# Amplification of integral errors by near-linear dependence

## Premises and conventions

Atomic units are used: lengths are in bohr, energies in hartree and Gaussian exponents in bohr$^{-2}$. The basis consists of $n$ real, normalised, linearly independent functions $\chi_\mu(\mathbf r)$. Their overlap, one-electron and two-electron integrals, all taken to be finite, are

$$S_{\mu\nu}=\int\chi_\mu\chi_\nu\,d^3r,\qquad h_{\mu\nu}=\int\chi_\mu\,\hat h\,\chi_\nu\,d^3r,$$

$$g_{\mu\nu\kappa\tau}=\iint\frac{\chi_\mu(\mathbf r_1)\chi_\nu(\mathbf r_1)\,\chi_\kappa(\mathbf r_2)\chi_\tau(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .$$

Here $\hat h=-\tfrac12\nabla^2-\sum_C Z_C/|\mathbf r-\mathbf R_C|$ contains the kinetic energy and the attraction to fixed nuclei of charges $Z_C$. Three premises describe the errors.

1. A calculation works with stored values $h+\Delta h$ and $g+\Delta g$, where $|\Delta h_{\mu\nu}|\le\varepsilon_1$ and $|\Delta g_{\mu\nu\kappa\tau}|\le\varepsilon_2$. These bounds are absolute: they are the same for a small integral as for a large one.
2. The errors have the index symmetries of the integrals. Thus $\Delta h$ is symmetric, and $\Delta g$ is unchanged by exchanging $\mu$ with $\nu$, $\kappa$ with $\tau$, or the first pair with the second.
3. The overlap matrix is free of error, and the transformation to orthonormal orbitals adds no error of its own.

## Coefficients of orthonormal orbitals

For a real coefficient vector $\mathbf c$, the definition of $S$ gives

$$\int\Big(\sum_\mu c_\mu\chi_\mu\Big)^2d^3r=\mathbf c^{\mathsf T}S\,\mathbf c .\tag{1}$$

Linear independence makes the left side positive for every nonzero $\mathbf c$. The symmetric matrix $S$ is therefore positive definite, and by the spectral theorem it has orthonormal eigenvectors $\mathbf u_p$ with eigenvalues $0<\lambda_1\le\dots\le\lambda_n$. We write $\lambda=\lambda_1$ and $\mathbf u=\mathbf u_1$.

With $\mathbf c=\mathbf u$, Eq. (1) shows that a combination whose coefficient vector has unit length can have a norm as small as $\sqrt\lambda$. The basis is called *nearly linearly dependent* when $\lambda\ll1$. To normalise this combination we must divide it by $\sqrt\lambda$. Doing the same for each eigenvector defines the canonical orbitals

$$\phi_p=\sum_\mu X_{\mu p}\chi_\mu,\qquad X_{\mu p}=\frac{u_{\mu p}}{\sqrt{\lambda_p}} .\tag{2}$$

They are orthonormal, since their overlaps are $\mathbf u_p^{\mathsf T}S\,\mathbf u_q/\sqrt{\lambda_p\lambda_q}$, which is one for $p=q$ and zero otherwise. The coefficient vector of $\phi_1$ has length $\lambda^{-1/2}$. No normalised orbital has a longer one, because $1=\mathbf c^{\mathsf T}S\,\mathbf c\ge\lambda|\mathbf c|^2$.

A different orthonormalisation of the whole basis does not remove the large coefficients. Let $Y$ be any square matrix with $Y^{\mathsf T}SY=\mathbf 1$. Then $S=(YY^{\mathsf T})^{-1}$, so $YY^{\mathsf T}=S^{-1}$, and the trace of this equation is

$$\sum_{\mu,p}Y_{\mu p}^2=\sum_p\frac1{\lambda_p}\ge\frac1\lambda .$$

At least one of the $n$ columns of $Y$ thus has a length of $(n\lambda)^{-1/2}$ or more. We use the canonical orbitals from here on.

## Propagation of the errors

### Worst case

A prime marks an integral over the orbitals $\phi_p$. Such an integral is linear in the integrals over basis functions, so its error follows from the same transformation, with no expansion in $\varepsilon_1$ or $\varepsilon_2$:

$$\Delta h'_{pq}=\sum_{\mu\nu}X_{\mu p}X_{\nu q}\,\Delta h_{\mu\nu},\qquad
\Delta g'_{pqrt}=\sum_{\mu\nu\kappa\tau}X_{\mu p}X_{\nu q}X_{\kappa r}X_{\tau t}\,\Delta g_{\mu\nu\kappa\tau}.\tag{3}$$

Define for each orbital a sum of absolute values and an amplification factor,

$$a_p=\sum_\mu|u_{\mu p}|,\qquad K_p=\frac{a_p^2}{\lambda_p},\tag{4}$$

and write $a=a_1$, $K=K_1$. The square $a_p^2$ consists of $\sum_\mu u_{\mu p}^2=1$ and non-negative cross terms, so $a_p^2\ge1$. The Cauchy–Schwarz inequality gives $a_p^2\le n$. Hence $1/\lambda\le K\le n/\lambda$.

Apply the triangle inequality to Eq. (3) and replace each error by its bound. The multiple sums then factorise, and each index contributes $\sum_\mu|X_{\mu p}|=\sqrt{K_p}$:

$$|\Delta h'_{pq}|\le\varepsilon_1\sqrt{K_pK_q},\qquad
|\Delta g'_{pqrt}|\le\varepsilon_2\sqrt{K_pK_qK_rK_t}.\tag{5}$$

Each index that belongs to $\phi_1$ brings one factor $\lambda^{-1/2}$ into the bound. A one-electron integral has two indices and a two-electron integral has four.

The bounds for $h'_{11}$ and $g'_{1111}$ are attained. Let $e_\mu=1$ where $u_\mu\ge0$ and $e_\mu=-1$ elsewhere, and take

$$\Delta h_{\mu\nu}=-\varepsilon_1e_\mu e_\nu,\qquad
\Delta g_{\mu\nu\kappa\tau}=-\varepsilon_2e_\mu e_\nu e_\kappa e_\tau .\tag{6}$$

These errors satisfy premises 1 and 2. Since $\sum_\mu e_\mu X_{\mu1}=a/\sqrt\lambda$, Eq. (3) gives $\Delta h'_{11}=-\varepsilon_1K$ and $\Delta g'_{1111}=-\varepsilon_2K^2$. The largest errors that the premises allow in these two integrals are therefore

$$\boxed{\max|\Delta h'_{11}|=a^2\,\frac{\varepsilon_1}{\lambda},\qquad
\max|\Delta g'_{1111}|=a^4\,\frac{\varepsilon_2}{\lambda^2},\qquad 1\le a^2\le n.}\tag{7}$$

### Independent random errors

The same powers of $\lambda$ appear when the signs are not chosen to add up. For this subsection, assume in addition that the errors of integrals not related by index symmetry are independent random variables with zero mean. Let their standard deviation be $\sigma_1$ for one-electron and $\sigma_2$ for two-electron integrals.

Label the unordered index pairs $\mu\le\nu$ by $I$ or $J$. Give a pair the weight $w_I=u_\mu^2$ if $\mu=\nu$, and $w_I=2u_\mu u_\nu$ if $\mu<\nu$. Collecting equal terms in Eq. (3) gives

$$\Delta h'_{11}=\frac1\lambda\sum_Iw_I\Delta h_I,\qquad
\Delta g'_{1111}=\frac1{\lambda^2}\Big(\sum_Iw_I^2\Delta g_{II}+2\sum_{I<J}w_Iw_J\Delta g_{IJ}\Big).$$

Each independent error now occurs once, so the variances add. Put $W_2=\sum_Iw_I^2$ and $W_4=\sum_Iw_I^4$. The squared coefficients in the bracket sum to $W_4+4\sum_{I<J}w_I^2w_J^2=2W_2^2-W_4$. The root-mean-square errors are

$$\operatorname{rms}\Delta h'_{11}=\sqrt{W_2}\;\frac{\sigma_1}{\lambda},\qquad
\operatorname{rms}\Delta g'_{1111}=\sqrt{2W_2^2-W_4}\;\frac{\sigma_2}{\lambda^2}.\tag{8}$$

Squaring the normalisation condition $\sum_\mu u_\mu^2=1$ shows that $W_2=2-\sum_\mu u_\mu^4$, whence $1\le W_2<2$. Also $0<W_4\le W_2^2$. The first prefactor in Eq. (8) therefore lies between 1 and $\sqrt2$, and the second between 1 and $\sqrt8$, whatever the size of the basis.

## Two nearly equal functions

Let two functions $\chi_A$ and $\chi_B$ have overlap $s$, with $0<s<1$. Their overlap matrix has ones on the diagonal and $s$ off it. Its eigenvectors are $(1,\pm1)/\sqrt2$, with eigenvalues $1\pm s$, so

$$\lambda=1-s,\qquad \phi_1=\frac{\chi_A-\chi_B}{\sqrt{2\lambda}},\qquad K=\frac2\lambda .\tag{9}$$

Written out, Eq. (3) reads

$$\Delta h'_{11}=\frac{\Delta h_{AA}-2\Delta h_{AB}+\Delta h_{BB}}{2\lambda},$$

$$\Delta g'_{1111}=\frac{\Delta g_{AAAA}+\Delta g_{BBBB}+2\Delta g_{AABB}+4\Delta g_{ABAB}-4\Delta g_{AAAB}-4\Delta g_{ABBB}}{4\lambda^2}.$$

The largest errors are $2\varepsilon_1/\lambda$ and $4\varepsilon_2/\lambda^2$, in agreement with Eq. (7). The coefficients in each numerator sum to zero, so an error common to all the integrals cancels: the amplification acts on differences between errors. The weights are $\tfrac12,-1,\tfrac12$, which give $W_2=3/2$ and $W_4=9/8$. The prefactors in Eq. (8) are then $\sqrt{3/2}$ and $\sqrt{27/8}$.

### Gaussians on one centre

Take two functions proportional to $r^le^{-\alpha r^2}Y_{lm}$ and $r^le^{-\beta r^2}Y_{lm}$, with the same real, normalised spherical harmonic and with $\alpha\ne\beta$. The angular integral is one. The substitution $v=\gamma r^2$ gives the radial integral

$$\int_0^\infty r^{2l+2}e^{-\gamma r^2}dr=\frac{\Gamma(l+3/2)}{2\gamma^{\,l+3/2}} .$$

The overlap is this integral at $\gamma=\alpha+\beta$, divided by the square root of the product of its values at $\gamma=2\alpha$ and $\gamma=2\beta$. The gamma functions cancel and leave

$$s=\left(\frac{2\sqrt{\alpha\beta}}{\alpha+\beta}\right)^{l+3/2}=\left(\cosh\frac\delta2\right)^{-(l+3/2)},\qquad\delta=\ln\frac\beta\alpha .$$

The second form follows from $(\alpha+\beta)/\sqrt{\alpha\beta}=e^{\delta/2}+e^{-\delta/2}$. With $\ln\cosh v=v^2/2+O(v^4)$ we obtain, at fixed $l$ and small $\delta$,

$$\lambda=1-\exp\!\Big[-\big(l+\tfrac32\big)\ln\cosh\frac\delta2\Big]=\frac{(l+3/2)\,\delta^2}{8}+O(\delta^4).\tag{10}$$

The leading term is also an upper bound for every $\delta$. Indeed $1-e^{-v}\le v$, and integrating $\tanh v\le v$ from zero gives $\ln\cosh v\le v^2/2$. The eigenvalue depends on the exponents through their ratio. By Eq. (9), the worst one-electron error grows as $\delta^{-2}$ and the worst two-electron error as $\delta^{-4}$ when that ratio approaches one.

### Equal s Gaussians on two centres

Now take $\chi_A=(2\alpha/\pi)^{3/4}e^{-\alpha|\mathbf r-\mathbf A|^2}$ and the same function centred at $\mathbf B$. Let $d=|\mathbf A-\mathbf B|$ and $\mathbf P=(\mathbf A+\mathbf B)/2$. The identity $|\mathbf r-\mathbf A|^2+|\mathbf r-\mathbf B|^2=2|\mathbf r-\mathbf P|^2+d^2/2$ gives

$$\chi_A\chi_B=e^{-\alpha d^2/2}\,\rho_{\mathbf P},\qquad
\rho_{\mathbf P}=\Big(\frac{2\alpha}\pi\Big)^{3/2}e^{-2\alpha|\mathbf r-\mathbf P|^2}.\tag{11}$$

The density $\rho_{\mathbf P}$ integrates to one. Hence $s=e^{-\alpha d^2/2}$ and

$$\lambda=1-e^{-\alpha d^2/2}=\frac{\alpha d^2}{2}+O(\alpha^2d^4),\tag{12}$$

where the leading term is again an upper bound.

The kinetic energy shows how a true integral behaves in the same limit. Integration by parts turns it into $\tfrac12\int\nabla\chi_A\cdot\nabla\chi_B\,d^3r$, and $\nabla\chi_A=-2\alpha(\mathbf r-\mathbf A)\chi_A$. We have $(\mathbf r-\mathbf A)\cdot(\mathbf r-\mathbf B)=|\mathbf r-\mathbf P|^2-d^2/4$, and the mean of $|\mathbf r-\mathbf P|^2$ over $\rho_{\mathbf P}$ is $3/(4\alpha)$. Therefore

$$T_{AB}=\frac\alpha2\,(3-\alpha d^2)\,s .\tag{13}$$

For the orbital $\phi_1$ of Eq. (9) this gives

$$T'_{11}=\frac{T_{AA}-T_{AB}}{1-s}=\frac{3\alpha}2+\frac{\alpha^2d^2s}{2(1-s)}\;\longrightarrow\;\frac{5\alpha}2\quad(d\to0).$$

The true integrals cancel in the numerator to order $\lambda$, and the quotient stays finite. Premise 1 imposes no such cancellation on their errors. The worst error thus grows as $1/\lambda$ relative to $T'_{11}$ as well as in absolute terms.

### A pair inside a larger basis

By the Rayleigh principle, $\lambda$ is the minimum of $\mathbf c^{\mathsf T}S\,\mathbf c$ over unit vectors. Restricting $\mathbf c$ to a subset of the functions cannot lower this minimum. The smallest eigenvalue of any subset is therefore an upper bound on that of the whole basis. In particular, Eqs. (10) and (12) give upper bounds on $\lambda$ for any basis that contains such a pair.

## A bond function between two centres

Place two nuclei $A$ and $B$ on the $z$ axis at $\mp R/2$, each carrying a normalised s Gaussian of exponent $\alpha$. Add a bond function $\chi_M$, an s Gaussian of the same exponent at the midpoint. Put $x=\alpha R^2/8$, and let $s=e^{-x}$ now denote the overlap of neighbours, which are $R/2$ apart. By Eq. (11) the two outer functions have overlap $s^4$. In the order $A,M,B$,

$$S=\begin{pmatrix}1&s&s^4\\ s&1&s\\ s^4&s&1\end{pmatrix}.$$

Reflection through the midpoint separates odd from even vectors. The odd vector $(1,0,-1)/\sqrt2$ has the eigenvalue $\lambda_{\rm o}=1-s^4$. This is Eq. (12) with $d=R$, and the corresponding orbital $\phi_{\rm o}$ does not contain the bond function. On the even vectors $(1,0,1)/\sqrt2$ and $(0,1,0)$, the matrix $S$ reduces to

$$\begin{pmatrix}1+s^4&\sqrt2\,s\\ \sqrt2\,s&1\end{pmatrix}.$$

This block has trace $2+s^4$ and determinant $1+s^4-2s^2=(1-s^2)^2$. The quadratic formula gives its larger eigenvalue, and the determinant divided by that eigenvalue gives the smaller:

$$\lambda_+=1+\frac{s^4}2+\sqrt{\frac{s^8}4+2s^2},\qquad
\lambda=\frac{(1-s^2)^2}{\lambda_+}.\tag{14}$$

Since $\lambda_+>1$, we have $\lambda<(1-s^2)^2<1-s^4$, so $\lambda$ is the smallest of the three eigenvalues. Write its eigenvector as proportional to $(1,-b,1)$. The middle row of the eigenvalue equation is $2s-b=-\lambda b$, and hence

$$\mathbf u=\frac{(1,-b,1)}{\sqrt{2+b^2}},\qquad b=\frac{2s}{1-\lambda},\qquad a^2=\frac{(2+b)^2}{2+b^2}.\tag{15}$$

For $x\to0$ we have $1-s^2=2x+O(x^2)$, $\lambda_+\to3$, $b\to2$ and $a^2\to8/3$. To leading order in $x$,

$$\lambda\simeq\frac43x^2=\frac{(\alpha R^2)^2}{48},\qquad K\simeq\frac{2}{x^2}=\frac{128}{(\alpha R^2)^2}.\tag{16}$$

Each of the three pairs has an eigenvalue of first order in $\alpha R^2$, but the triple has one of second order. Without the bond function, Eqs. (9) and (12) give the factor $K_{\rm o}=2/\lambda_{\rm o}\simeq4/(\alpha R^2)$. Adding it changes the growth of the worst two-electron error from $(\alpha R^2)^{-2}$ to $(\alpha R^2)^{-4}$.

The orbital itself has a regular limit. At fixed $\alpha$, Taylor expansion gives $\chi_A+\chi_B=2\chi_M+(R^2/4)\,\partial_z^2\chi_M+O(R^4)$, with $\partial_z^2\chi_M=(4\alpha^2z^2-2\alpha)\chi_M$. Equation (15) gives $b=2-\alpha R^2/4+O(R^4)$. Together these yield

$$\chi_A-b\chi_M+\chi_B=\frac{\alpha R^2}4\,(4\alpha z^2-1)\,\chi_M+O(R^4).$$

The norm of this combination is $\sqrt{(2+b^2)\lambda}\simeq\sqrt2\,\alpha R^2/4$, so $\phi_1$ tends to $(4\alpha z^2-1)\chi_M/\sqrt2$. This function has a finite kinetic energy and a finite self-repulsion, while the error bounds (7) diverge.

## Consequences for the Hartree–Fock energy

Consider a closed-shell determinant of doubly occupied orthonormal orbitals $\psi_i=\sum_\mu c_{\mu i}\chi_\mu$. Apart from the constant nuclear repulsion, its energy is

$$E=2\sum_ih_{ii}+\sum_{ij}\big(2g_{iijj}-g_{ijji}\big),\tag{17}$$

where the indices $i,j$ denote integrals over the occupied orbitals. By premise 3, the same determinants are admissible with the stored integrals as with the true ones.

**A fixed determinant.** Put $L_i=\sum_\mu|c_{\mu i}|$ and $Q=\sum_iL_i^2$. The argument that led to Eq. (5) bounds the error of $h_{ii}$ by $\varepsilon_1L_i^2$, and the errors of $g_{iijj}$ and $g_{ijji}$ by $\varepsilon_2L_i^2L_j^2$. Summation gives

$$|\Delta E|\le2\varepsilon_1Q+3\varepsilon_2Q^2 .$$

If $\psi_i=\sum_py_{pi}\phi_p$, the triangle inequality gives $L_i\le\sum_p|y_{pi}|\sqrt{K_p}$. The orbital $\phi_1$ thus enters through the product $|y_{1i}|\,a/\sqrt\lambda$. Amplitudes $y_{1i}$ of order $\sqrt\lambda$ bring no inverse power of $\lambda$ into the bound, whereas amplitudes of order one bring in $\varepsilon_1/\lambda$ and $\varepsilon_2/\lambda^2$.

**The minimum over determinants.** Take the errors of Eq. (6), and put $f_i=\sum_\mu e_\mu c_{\mu i}$ and $G=\sum_if_i^2$. Then $\Delta h_{ii}=-\varepsilon_1f_i^2$ and $\Delta g_{iijj}=\Delta g_{ijji}=-\varepsilon_2f_i^2f_j^2$, so Eq. (17) gives

$$\Delta E=-2\varepsilon_1G-\varepsilon_2G^2 .$$

Choose a determinant that has $\phi_1$ among its occupied orbitals. That orbital contributes $K$ to $G$, so $G\ge K$. Let the true energy of this determinant lie $\Omega>0$ above the true closed-shell minimum $E_{\rm HF}$ in the basis. The minimum $\tilde E$ obtained with the stored integrals cannot exceed the value they give for this one determinant:

$$\tilde E\le E_{\rm HF}+\Omega-2\varepsilon_1K-\varepsilon_2K^2 .$$

These errors lower the minimum by at least $2\varepsilon_1K+\varepsilon_2K^2-\Omega$, however small the amplitude of $\phi_1$ in the true solution. The two-electron term by itself exceeds $\Omega$ when $\lambda<a^2\sqrt{\varepsilon_2/\Omega}$. This threshold is set by the square root of the integral error.

**Discarding orbitals.** Suppose that the canonical orbitals with $\lambda_p<\theta$ are dropped. Each remaining orbital has $K_p\le n/\theta$. By Eq. (5), no remaining integral has an error above a tolerance $\eta$ if

$$\theta\ge\max\Big(\frac{n\varepsilon_1}{\eta},\;n\sqrt{\frac{\varepsilon_2}{\eta}}\Big).$$

Provided that enough orbitals remain to hold the electrons, the remaining determinants form a subset of the original ones. The true minimum over them is then at least $E_{\rm HF}$.

## Numerical illustration: a bond function at the midpoint of N₂

Model N₂ by two nuclei of charge $Z=7$ at an assumed distance $R$ = 2 bohr. Take the three functions $\chi_A,\chi_M,\chi_B$ with an assumed exponent $\alpha$ = 0.03 bohr$^{-2}$. The results below belong to this model. Let every one- and two-electron integral be stored as the nearest multiple of 1 × 10⁻⁸ hartree, so that $\varepsilon_1=\varepsilon_2=\varepsilon$ = 5 × 10⁻⁹ hartree.

The integrals follow from Eq. (11). By Gauss's law, a unit Gaussian charge of exponent $\gamma$ produces at distance $D$ the potential

$$\frac{\operatorname{erf}(\sqrt\gamma\,D)}{D}=2\sqrt{\frac\gamma\pi}\,F_0(\gamma D^2),\qquad F_0(t)=\int_0^1e^{-tv^2}dv .$$

The nuclear attraction requires $\gamma=2\alpha$. The repulsion of two charges of exponent $2\alpha$ is the potential of their convolution, and since variances add under convolution, it requires $\gamma=\alpha$. With $\mathbf P_{\mu\nu}$ the midpoint of the centres of $\chi_\mu$ and $\chi_\nu$, and $T_{\mu\nu}$ from Eq. (13),

$$h_{\mu\nu}=T_{\mu\nu}-2Z\sqrt{\frac{2\alpha}\pi}\,S_{\mu\nu}\sum_{C=A,B}F_0\big(2\alpha|\mathbf P_{\mu\nu}-\mathbf R_C|^2\big),$$

$$g_{\mu\nu\kappa\tau}=2\sqrt{\frac\alpha\pi}\,S_{\mu\nu}S_{\kappa\tau}\,F_0\big(\alpha|\mathbf P_{\mu\nu}-\mathbf P_{\kappa\tau}|^2\big).$$

Here $x$ = 0.0150, and the overlap of the bond function with either neighbour is $s$ = 0.9851. That pair alone has the eigenvalue $1-s$ = 0.0149. Equation (14) gives $\lambda$ = 2.97 × 10⁻⁴ for the triple, smaller by a factor of 50. By Eqs. (2) and (15), $\phi_1$ has the coefficient 23.9 on each nuclear function and −47.1 on the bond function.

The table compares $\phi_{\rm o}$, the orbital of smallest eigenvalue without the bond function, with $\phi_1$. The worst errors come from Eq. (7). The rms errors come from Eq. (8) for independent errors spread uniformly between $-\varepsilon$ and $\varepsilon$, for which $\sigma_1=\sigma_2=\varepsilon/\sqrt3$. The rounding errors come from inserting the differences between stored and true integrals in Eq. (3). Integrals and errors are in hartree.

| Quantity | $\phi_{\rm o}$, without bond function | $\phi_1$, with bond function |
|---|---|---|
| Overlap eigenvalue | 0.0582 | 2.97 × 10⁻⁴ |
| Its leading term, Eq. (12) or (16) | 0.0600 | 3.00 × 10⁻⁴ |
| Amplification factor, Eq. (4) | 34.3 | 9020 |
| Diagonal one-electron integral | −2.55 | −2.31 |
| Worst one-electron error | 1.72 × 10⁻⁷ | 4.51 × 10⁻⁵ |
| Rms one-electron error | 6.07 × 10⁻⁸ | 1.19 × 10⁻⁵ |
| One-electron error from rounding | 1.1 × 10⁻⁸ | −2.0 × 10⁻⁵ |
| Self-repulsion integral | 0.159 | 0.142 |
| Worst two-electron error | 5.90 × 10⁻⁶ | 0.407 |
| Rms two-electron error | 1.56 × 10⁻⁶ | 0.0649 |
| Two-electron error from rounding | −1.27 × 10⁻⁶ | 0.00499 |

All four rounding errors lie within their bounds. The bond function raises the worst one-electron error by a factor of 263 and the worst two-electron error by a factor of 6.90 × 10⁴. The latter error exceeds the self-repulsion of $\phi_1$ itself. The errors of Eq. (6), none larger than 5 × 10⁻⁹ hartree, would turn this positive integral into −0.265 hartree. The same function $\phi_1$, with the same coefficients and the same errors, is a normalised orbital of any larger basis that contains these three Gaussians.

The worst two-electron error grows as $\alpha^{-4}$ for $\phi_1$ but only as $\alpha^{-2}$ for $\phi_{\rm o}$ when the Gaussians become diffuse, as the figure shows at fixed $R$ = 2 bohr and $\varepsilon$ = 5 × 10⁻⁹ hartree. The true self-repulsion $g'_{1111}$ of $\phi_1$, also plotted, falls slowly as $\alpha$ decreases. The worst error for $\phi_1$ exceeds it below about $\alpha$ = 0.038 bohr$^{-2}$, a range that includes the exponent 0.03 bohr$^{-2}$ used in the table.

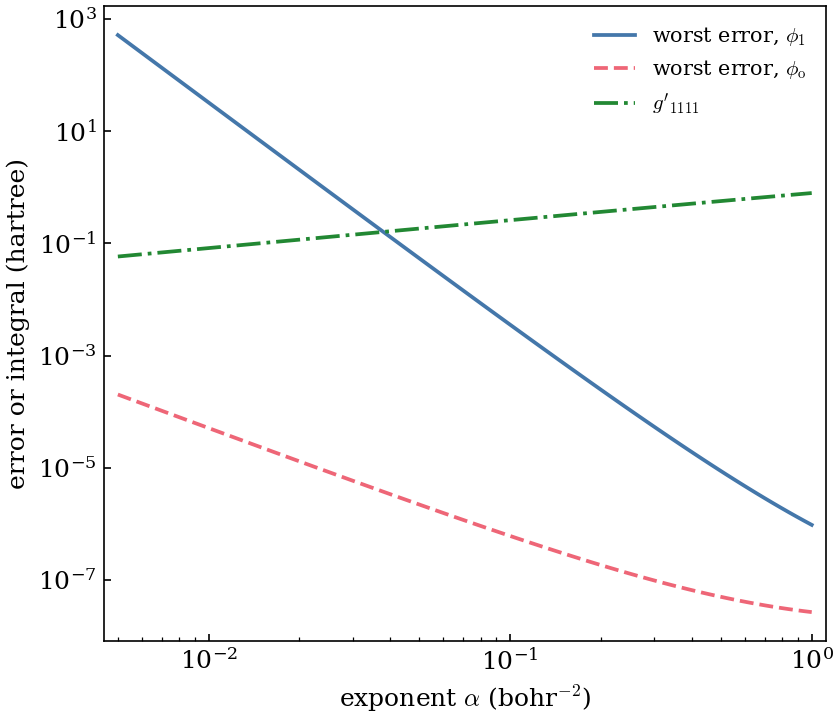

Finally, set a tolerance $\eta$ = 1 × 10⁻⁵ hartree. The factor $K$ is the largest of the three $K_p$, so keeping all three orbitals and guaranteeing this tolerance in every two-electron integral requires $\varepsilon_2\le\eta/K^2$ = 1.23 × 10⁻¹³ hartree. If $\phi_1$ is discarded, the largest remaining factor is $K_{\rm o}$. With the original rounding, every remaining two-electron error is then at most $\varepsilon K_{\rm o}^2$ = 5.90 × 10⁻⁶ hartree, which is below the tolerance.